Question

Why does pumping an infrared phonon make electrons attract each other when the coupling is quadratic?

I am trying to understand light-induced pairing, with Rb₃C₆₀ under mid-infrared pumping in mind. Suppose each molecule has an infrared mode whose stiffness depends on the number n of electrons on that molecule as K(1 + g(n − 1)). How do I get from this to an effective Hubbard U? Why should the correction be attractive for either sign of g, and why should it grow with the number of phonons? And what has to be assumed about the hopping?

Answer

The frequency of an oscillator goes as the square root of its stiffness, and the square root is concave. An empty molecule and a doubly occupied one therefore have a smaller sum of frequencies than two singly occupied ones. If the two molecules have the same phonon number and keep it while the electrons move, each further quantum per molecule adds to the energy gained by pairing. The steps below turn this into a formula and give the conditions under which the phonon numbers stay fixed.

Premises

(a) Each molecule, or site, has one orbital, with occupation n = n↑ + n↓ equal to 0, 1 or 2. Two electrons on one site cost an energy U in the absence of the mode. Neighbouring sites are joined by a hopping amplitude J > 0. A negative on-site interaction means attraction.

(b) Each site has one undamped mode with coordinate X, momentum P and mass M, and the modes of different sites have no direct coupling. The site has a centre of inversion. The mode carries a dipole moment ZX, so X is odd under inversion, while n is even. A coupling proportional to nX is thus forbidden, and the lowest allowed one contains X². We take the stiffness to be K(1 + g(n − 1)), with |g| < 1 so that it is positive for all three occupations, and define ω = √(K/M).

(c) Before the pulse each site holds one electron and its mode is in the ground state. The light acts on the mode alone, through the force F(t) = Zℰ(t), where ℰ is the electric field. The pulse is short compared with ħ/J, and hopping is left out while it lasts.

(d) The system is antiadiabatic, meaning that the vibration is fast compared with the electronic motion, and the coupling is weak. For the phonon numbers m considered,

J(m + 1) ≪ ħω,   |U| ≪ ħω,   λ ≡ |g|(m + 1)/4 ≪ 1.

Steps 1 and 2 concern an isolated site and do not need (d).

Without the light, the Hamiltonian is

H = Σᵢ hᵢ − J Σ (c†ᵢσ cⱼσ + c†ⱼσ cᵢσ),

h = P²/(2M) + ½K[1 + g(n − 1)]X² + U n↑n↓,   (1)

where c†ᵢσ creates an electron of spin σ on site i, and the second sum runs over both spins and over each bond once.

Step 1. The levels of one site

The occupation n commutes with h, so it can be replaced by its eigenvalue. What remains is a harmonic oscillator of frequency

ωₙ = ω√(1 + g(n − 1)).

The levels are

E(n, m) = U n↑n↓ + ħωₙ(m + ½),   m = 0, 1, 2, …   (2)

Here m counts the quanta of the oscillator that belongs to the occupation n. Written out,

E(0, m) = ħω(m + ½)√(1 − g),
E(1, m) = ħω(m + ½),
E(2, m) = U + ħω(m + ½)√(1 + g).

Step 2. The effective interaction and its sign

The product n↑n↓ is 1 for n = 2 and 0 otherwise. Any function of the three values of n is therefore a combination of 1, n and n↑n↓. At fixed m,

E(n, m) = E(0, m) + ε(m) n + U_eff(m) n↑n↓.   (3)

Setting n = 1 gives the one-electron level,

ε(m) = E(1, m) − E(0, m) = ħω(m + ½)(1 − √(1 − g)).   (4)

Setting n = 2 and eliminating ε gives U_eff = E(2, m) + E(0, m) − 2E(1, m), that is,

U_eff(m) = U − ħωD(m + ½),   D ≡ 2 − √(1 + g) − √(1 − g).   (5)

To find the sign of D, square the sum of the two roots and use √(1 − g²) ≤ 1 − g²/2:

(√(1 + g) + √(1 − g))² = 2 + 2√(1 − g²) ≤ 4 − g² ≤ (2 − g²/4)².

Taking the positive root gives

D ≥ g²/4.   (6)

The mode thus lowers the interaction for every nonzero g in the allowed range, whatever its sign. In the binomial series of the two roots the odd powers cancel, leaving

D = g²/4 + 5g⁴/64 + …   (7)

Step 3. Why the phonon number appears

Second-order perturbation theory shows where the factor m + ½ comes from. Let b be the lowering operator of the n = 1 oscillator, so that X = x₀(b + b†) with x₀ = √(ħ/(2Mω)). The coupling in (1) becomes

½Kg(n − 1)X² = ¼ħωg(n − 1)(b + b†)².

Its first-order shift, ½ħωg(n − 1)(m + ½), is linear in n and contributes nothing to the interaction. In second order it connects m to m − 2 and m + 2. The squared matrix elements of (b + b†)² are m(m − 1) and (m + 1)(m + 2), and the energy denominators are +2ħω and −2ħω. The shift is

[¼ħωg(n − 1)]² [m(m − 1) − (m + 1)(m + 2)]/(2ħω) = −⅛g²ħω(m + ½)(n − 1)².

Since (n − 1)² = 1 − n + 2n↑n↓, the coefficient of n↑n↓ is −¼g²ħω(m + ½), in agreement with (5) and (7).

For a linear coupling γ(n − 1)(b + b†) the same calculation gives

γ²(n − 1)² [m − (m + 1)]/(ħω) = −γ²(n − 1)²/(ħω).

There the m dependence cancels between absorption and emission. With quadratic coupling the terms in m² cancel, but a term linear in m survives, and a pump can act on it.

Step 4. Hopping and the conservation of m

Equation (5) compares different occupations at the same m, so we must find out whether a hop preserves m. The hopping term does not act on X. Its matrix element between the eigenstates of Step 1 is therefore the electronic amplitude times two oscillator overlaps, one for each site whose occupation changes.

When n changes to n′, the new oscillator functions are rescaled copies of the old ones:

φₘ(X) → e^(r/2) φₘ(eʳX),   r = ½ ln(ωₙ′/ωₙ).

For 1 → 2 we have r = ¼ ln(1 + g), for 1 → 0 we have r = ¼ ln(1 − g), and the reverse changes have the opposite sign. In each case |r| ≈ |g|/4.

The rescaling is generated by X d/dX + ½ = (a² − a†²)/2, where a is the lowering operator of the old oscillator. The overlap of the new state m′ with the old state m is then

S(m′, m) = ⟨m′| exp[(r/2)(a†² − a²)] |m⟩.

Expanding the exponential gives, up to terms of third order in r,

S(m, m) = 1 − (r²/4)(m² + m + 1),
S(m + 2, m) = (r/2)√((m + 1)(m + 2)),
S(m − 2, m) = −(r/2)√(m(m − 1)).   (8)

Changes of m by 4 begin at order r², and odd changes vanish by parity. The expansion parameter is |r|(m + 1) ≈ λ. The hopping term on a bond now splits into three parts.

The first part keeps both phonon numbers and has the amplitude −J.

The second part changes one phonon number by 2 and has an amplitude of order Jλ. By (2), such a hop changes the energy by ±2ħω plus terms of order U and λħω, which are small by (d). It is off resonance and shifts the levels in second order, by an amount of order J²λ²/(ħω).

The third part is the remainder, with amplitudes of order Jλ². It includes the correction to S(m, m). It also includes hops in which one site gains two quanta and the other loses two, and these can be resonant. A Hermitian perturbation shifts a level by no more than its norm, so the shifts are at most of order Jλ², resonant or not. As J ≪ ħω, this bound covers the second part too.

Compare this with the attraction. By (6), and because m + ½ ≥ (m + 1)/2, the attraction ħωD(m + ½) is at least g²ħω(m + 1)/8. Hence

Jλ²/[ħωD(m + ½)] ≤ J(m + 1)/(2ħω),

which is small by (d). We may therefore keep the attraction and drop the second and third parts:

H_eff = Σᵢ [E(0, mᵢ) + ε(mᵢ)nᵢ + U_eff(mᵢ)nᵢ↑nᵢ↓] − J Σ (c†ᵢσ cⱼσ + c†ⱼσ cᵢσ).   (9)

The electron operators now change the occupations at fixed mᵢ. This is a Hubbard model in which each mᵢ is a constant of motion. The dropped resonant hops need a time of order ħ/(Jλ²) or longer to redistribute the quanta, so (9) applies over many hopping times ħ/J.

Step 5. What the pump supplies

By (c), each site has n = 1 during the pulse, and its mode obeys the Hamiltonian ħω(b†b + ½) − F(t)x₀(b + b†). The Heisenberg equation is

db/dt = −iωb + i x₀F(t)/ħ.

Multiplying by e^(iωt) and integrating across the pulse gives

b(t) = e^(−iωt)(b_in + β),   β = (i x₀/ħ) ∫ F(t′) e^(iωt′) dt′.

The initial state is annihilated by b_in, so the state after the pulse is an eigenstate of b, a coherent state. Its phonon number has the Poisson distribution

pₘ = exp(−n_B) n_Bᵐ/m!,

with mean and variance both equal to

n_B = |β|² = Z² |∫ ℰ(t) e^(iωt) dt|²/(2Mħω).   (10)

Because (9) conserves every mᵢ, the site occupations evolve as in a mixture of Hubbard models, with each mᵢ drawn independently from this distribution.

Step 6. The result

Equation (5) is linear in m, so its average follows on replacing m by n_B:

⟨U_eff⟩ = U + ħω(n_B + ½)(√(1 + g) + √(1 − g) − 2)
       ≈ U − ¼g²ħω(n_B + ½).   (11)

The second line keeps the leading term of (7). Under premises (a) to (d), each pumped phonon per site adds an attraction ħωD. By (10), the light-induced part is proportional to the square of the field amplitude at fixed pulse shape. The mean interaction is negative when n_B exceeds

n_B* = U/(ħωD) − ½.   (12)

The Poisson distribution also makes the parameters of (9) vary from site to site. From (4) and (5), their standard deviations are

δU = ħωD√n_B,   δε = ħω|1 − √(1 − g)|√n_B.   (13)

For small g the ratio δε/δU is about 2/|g|. The same pulse that produces the attraction thus produces random site energies, and these are of lower order in g. Moving an electron from a singly occupied site j to a singly occupied site i costs U_eff(mᵢ) + ε(mᵢ) − ε(mⱼ). The site energies cancel on average, and they cancel for an individual pair when mᵢ = mⱼ.

Numerical illustration

For the setting of Rb₃C₆₀ under mid-infrared pumping, take a model molecular solid with the assumed parameters ħω = 200 meV, g = 0.3, U = 10 meV and J = 1 meV, and an assumed pump strength n_B = 3. The results belong to this model and are not values for the compound. The mode is resonant with light of wavelength 6.20 μm.

Equation (5) gives D = 0.0232, against 0.0225 from the leading term g²/4. Each phonon per site lowers the interaction by ħωD = 4.63 meV.

Without the pump, the zero-point term leaves a repulsion of 7.68 meV. By (12), the mean interaction changes sign at n_B* = 1.66. At n_B = 3 it is attractive, with ⟨U_eff⟩ = −6.22 meV.

Which couplings and pump strengths turn the repulsion into an attraction? The plot shows ⟨U_eff⟩ from the first line of (11) against g for n_B = 0, 1, 2 and 3, with ħω = 200 meV and U = 10 meV held fixed. Each curve starts from U at g = 0 and falls equally for both signs of g, and the more phonons there are, the smaller the |g| at which it turns negative.

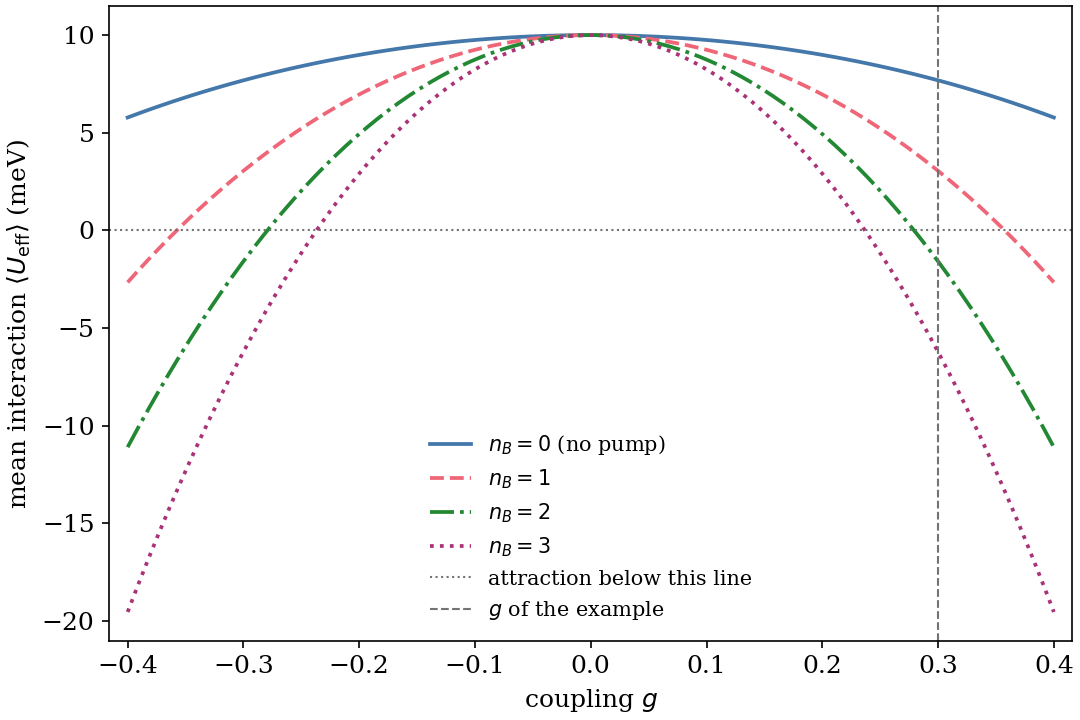

The attractive sites are those with m ≥ 2, and they make up a fraction 1 − (1 + n_B)exp(−n_B) = 0.801 of all sites. The spreads (13) are δU = 8.02 meV and δε = 56.6 meV, so the site energies vary by more than the size of the mean attraction.

To check the reduction to (9), take two of these sites, both with m = 3, sharing two electrons in a spin singlet. Here λ = 0.30 and J(m + 1)/(ħω) = 0.020. Measure energies from 2E(1, 3). In (9), the state with one electron on each site couples to the symmetric combination of the two doubly occupied states with amplitude −2J, and the antisymmetric combination is uncoupled. The three levels are

U_eff   and   U_eff/2 ± √(U_eff²/4 + 4J²).

The lower two lie at −6.80 meV and −6.22 meV.

Now diagonalise the original Hamiltonian (1) for the same pair, with the phonon-changing hops included. The parity of each mode is conserved, so we use the five lowest odd states of the n = 1 oscillator on each site. The corresponding levels come out at −6.76 meV and −6.22 meV. Both agree with the Hubbard model (9) to within Jλ² = 0.090 meV, the error scale found in Step 4, and both lie below the energy of two separate singly occupied sites.